# Office hours: the Landé factor and the de Gennes projection

**Student:** An RAl$_2$ compound has a rare-earth ion R with spin and orbital moments. Exchange couples spins, but the ion is labelled by $J$. How do I get from one to the other?

**Lecturer:** By projection. First the premises.

1. Angular momenta are in units of $\hbar$. The ion has fixed $L$ and $S$, with $[L_a,S_b]=0$ and $\mathbf J=\mathbf L+\mathbf S$.
2. The ion stays in one multiplet of fixed $J>0$, with $2J+1$ states. $P$ projects onto it, and mixing with other multiplets is left out.
3. The spin $g$ factor is taken as 2, so the moment is $\boldsymbol\mu=-\mu_B(\mathbf L+2\mathbf S)$.

**Student:** Within that multiplet you will replace $\mathbf S$ by a multiple of $\mathbf J$. Why may you, when $\mathbf S$ also connects different values of $J$?

**Lecturer:** The replacement is for $P\mathbf SP$, not for $\mathbf S$. Because $\mathbf L$ and $\mathbf S$ commute,
$$[J_a,S_b]=[S_a,S_b]=i\sum_c\epsilon_{abc}S_c .$$
So $\mathbf S$ is a vector operator under the rotations generated by $\mathbf J$. The Wigner-Eckart theorem then says that, inside a single multiplet, its matrix elements are proportional to those of $\mathbf J$:
$$P\mathbf SP=c\,\mathbf JP .$$

**Student:** And the constant?

**Lecturer:** Take the scalar product with $\mathbf J$. Each $J_a$ maps the multiplet into itself, so it commutes with $P$, and
$$P\,\mathbf S\cdot\mathbf J\,P=\sum_a (PS_aP)J_a=c\,J(J+1)P .$$
The left side follows from $\mathbf L=\mathbf J-\mathbf S$. Since $[J_a,S_a]=0$ for each component, the cross terms are equal, and
$$\mathbf L^2=\mathbf J^2+\mathbf S^2-2\,\mathbf S\cdot\mathbf J .$$
Inserting the eigenvalues of the three squares gives
$$c=\frac{J(J+1)+S(S+1)-L(L+1)}{2J(J+1)} .$$

**Student:** Where is the Landé factor?

**Lecturer:** Write $\mathbf L+2\mathbf S=\mathbf J+\mathbf S$. Its projection is $(1+c)\mathbf JP$, so $g_J=1+c$:
$$g_J=\frac32+\frac{S(S+1)-L(L+1)}{2J(J+1)} .$$
Then $c=g_J-1$, and subtracting the spin part from $\mathbf J$ leaves the orbital part:
$$P\mathbf SP=(g_J-1)\mathbf JP,\qquad P\mathbf LP=(2-g_J)\mathbf JP .$$

## Two spins on two ions

**Student:** Now the exchange. Does the factor simply get squared?

**Lecturer:** For two different ions, yes. Let
$$H=-\tfrac12\sum_{i\ne j}A_{ij}\,\mathbf S_i\cdot\mathbf S_j,\qquad A_{ij}=A_{ji}\ge0 .$$
The double sum counts each pair twice, and the factor $\tfrac12$ corrects for that. The projector of ion $i$ commutes with every operator of ion $j$, so
$$P_iP_j\,\mathbf S_i\cdot\mathbf S_j\,P_iP_j=(P_i\mathbf S_iP_i)\cdot(P_j\mathbf S_jP_j)=(g_J-1)^2\,\mathbf J_i\cdot\mathbf J_j\,P_iP_j .$$

**Student:** Then set $i=j$. Should $\mathbf S^2$ become $(g_J-1)^2J(J+1)$? I know it is $S(S+1)$.

**Lecturer:** It stays $S(S+1)$. Projecting a product is different from multiplying projections. With $Q=1-P$,
$$P\,\mathbf S\cdot\mathbf S\,P=P\mathbf SP\cdot\mathbf SP+P\mathbf SQ\cdot\mathbf SP .$$
The first term is $G\,P$, with the de Gennes factor
$$G=(g_J-1)^2J(J+1) .$$
The second term passes through the other multiplets. So $G$ belongs to quantities in which two separately projected spins appear, as in the exchange between ions.

**Student:** Can $G$ be made simpler for the two extreme couplings?

**Lecturer:** Yes. For $J=L+S$, put $L=J-S$ into the numerator of $c$:
$$J(J+1)+S(S+1)-(J-S)(J-S+1)=2S(J+1) .$$
Hence $g_J-1=S/J$ and
$$G=\frac{S^2(J+1)}{J}\qquad(J=L+S).$$
For $J=L-S>0$, put $L=J+S$:
$$J(J+1)+S(S+1)-(J+S)(J+S+1)=-2JS .$$
Hence $g_J-1=-S/(J+1)$ and
$$G=\frac{S^2J}{J+1}\qquad(J=L-S).$$

In the first case the term through $Q$ equals $S(S+1)-G=SL/J$, which vanishes when $L=0$.

**Student:** The second case has a negative factor for $S>0$. Does the exchange change sign?

**Lecturer:** No. The projected spin points against $\mathbf J$ on both ions, and the two signs cancel in the square.

## From coupling to Curie temperature

**Student:** A factor in a Hamiltonian is not yet a temperature.

**Lecturer:** Add three premises: all R sites are equivalent, with $A_0=\sum_jA_{ij}>0$; the multiplet has no crystal-field splitting; and the exchange is treated in mean field. That last step replaces
$$\mathbf J_i\cdot\mathbf J_j\to\mathbf J_i\cdot\langle\mathbf J_j\rangle+\langle\mathbf J_i\rangle\cdot\mathbf J_j-\langle\mathbf J_i\rangle\cdot\langle\mathbf J_j\rangle .$$
The first two terms contribute equally to the double sum and cancel the $\tfrac12$. For a uniform average $m=\langle J_z\rangle$ and a small test field, each ion has, up to a constant,
$$H_1=-hJ_z,\qquad h=b+(g_J-1)^2A_0m .$$
Here $b=-g_J\mu_BB_z$ comes from the Zeeman energy $-\boldsymbol\mu\cdot\mathbf B$.

To first order in $h$, the thermal average is
$$m=\frac{\sum_M M e^{hM/k_BT}}{\sum_M e^{hM/k_BT}}=\frac{h}{k_BT}\,\frac{\sum_M M^2}{2J+1}=\frac{J(J+1)}{3k_BT}\,h ,$$
because $\sum_M M=0$ and $\sum_M M^2=J(J+1)(2J+1)/3$. Insert $h$ and solve for $m$:
$$m=\frac{J(J+1)\,b}{3k_B(T-T_C)},\qquad T_C=\frac{A_0\,G}{3k_B} .$$
On cooling, the response diverges at $T_C$, the mean-field Curie temperature.

**Student:** Could a non-uniform pattern diverge first?

**Lecturer:** Not with these premises. For a pattern $v_i$ with $\sum_jA_{ij}v_j=a v_i$, look at a site where $|v_i|$ is largest in a finite periodic crystal. Since $A_{ij}\ge0$, that site gives $|a|\le A_0$. A pattern's divergence temperature is proportional to $a$, so none lies above $T_C$.

## A model RAl$_2$ series

**Student:** Then give me numbers for the series.

**Lecturer:** We take a model series with an assumed coupling $A_0=$ 2.5 meV, the same for every R. We also assume $4f^n$ shells with $n=3$ for Nd, 7 for Gd, 8 for Tb and 9 for Dy, each in its Hund's-rule ground multiplet. The rules ask for the largest $S$, then the largest $L$, then $J=|L-S|$ below half filling and $J=L+S$ above it. At $n=7$, $L=0$ and $J=S$.

For Dy, $S=5/2$, $L=5$ and $J=15/2$. The general formula gives $g_J=$ 1.33, hence $G=$ 7.08 and $T_C=$ 68.5 K. The same steps give the other rows:

| R in the model | $S$ | $L$ | $J$ | $g_J$ | $G$ | $T_C$ (K) |
|---|---|---|---|---|---|---|
| Nd | 3/2 | 6 | 9/2 | 0.727 | 1.84 | 17.8 |
| Gd | 7/2 | 0 | 7/2 | 2.00 | 15.8 | 152 |
| Tb | 3 | 3 | 6 | 1.50 | 10.5 | 102 |
| Dy | 5/2 | 5 | 15/2 | 1.33 | 7.08 | 68.5 |

**Student:** Dy has a larger $g_J^2J(J+1)$ than Gd. Why does its model Curie temperature come out lower?

**Lecturer:** Because the coupling acts on the spins. If it acted on the total moments instead, $g_J\mathbf J$ would replace $(g_J-1)\mathbf J$, and $T_C$ would scale with $g_J^2J(J+1)$. Fixing the Gd value at 152 K, that alternative would put Dy at 274 K. The spin coupling puts it at 68.5 K, a fraction 0.450 of the Gd value, and this fraction is the ratio of the two de Gennes factors.

The spin-coupling curve falls steadily from Gd onwards, while the moment-coupling curve first rises and then falls. Both show the model $T_C$ against the number $n$ of $4f$ electrons from half filling upwards, with $J=L+S$ from Hund's rules; the spin curve has $A_0=$ 2.5 meV throughout, and the moment curve is fixed to the same Gd value. Only whole $n$ stand for ions, and the lines between them guide the eye.

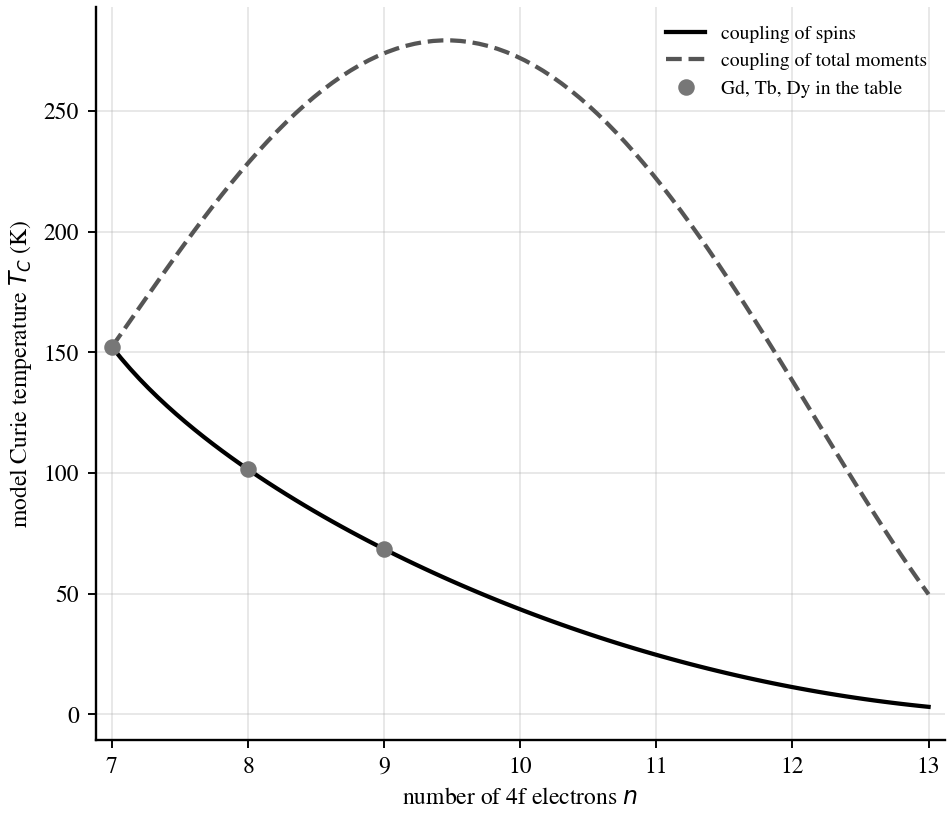

